# Which correction first?

The Mott–Gurney law, $J_{MG}=\tfrac98\,\varepsilon\mu V^2/L^3$, leaves out three things I could add to my model of a hole-only diode (permittivity $\varepsilon$, mobility $\mu$). I've now computed each one alone, at 300 K, with diffusion taken between equal, very dense contacts. The map names the one that changes the current by the largest factor, up or down.

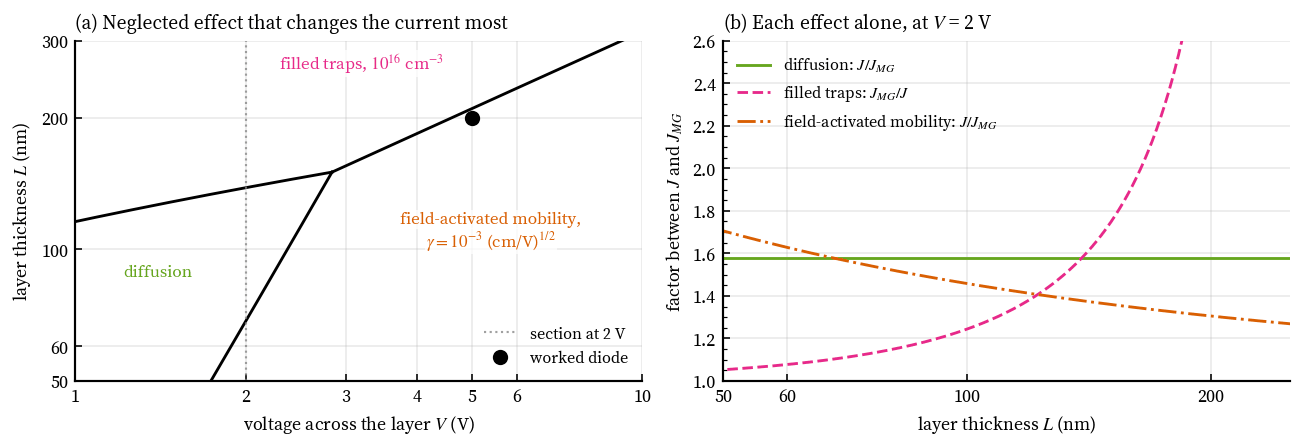

**Noticed.** In (a), follow the border between filled traps and field-activated mobility, up and right from the point where all three regions meet. Along it, doubling the thickness takes much more than double the voltage. Why?

**Idea.** Trapped charge uses up voltage that mobile holes could have used, a share that scales as $L^2/V$. Field activation scales as $\sqrt{V/L}$. If both effects are small, they balance when

$$\frac{L^2}{V}\propto\sqrt{\frac VL}\quad\Rightarrow\quad L\propto V^{3/5}.$$

**Quick sum.** The meeting point is near 2.8 V and 150 nm. Doubling $L$ should multiply $V$ by $2^{5/3}\approx3.2$, which puts the border at about 9 V when it reaches the top edge. I check where it leaves the frame: close enough. The small-effect rule survives here, even though the effects aren't very small.

**So, which one first?**

- **Diffusion** for thin layers at low voltage. At 2 V, panel (b) shows its window: green is on top between its crossings with orange and magenta, and the thickness doubles from one to the other. Green is flat because this correction depends on voltage and temperature, not on thickness.
- **Filled traps** for thick layers, at the density drawn.
- **Field-activated mobility** for high voltage, unless the layer is too thick.

**For the next batch.** The black dot calls for the mobility correction. Suppose I make that layer 300 nm thick and keep its mean field, so 7.5 V. Field activation stays the same, but $L^2/V$ grows by half. On the map that step crosses the border: same field, different first correction.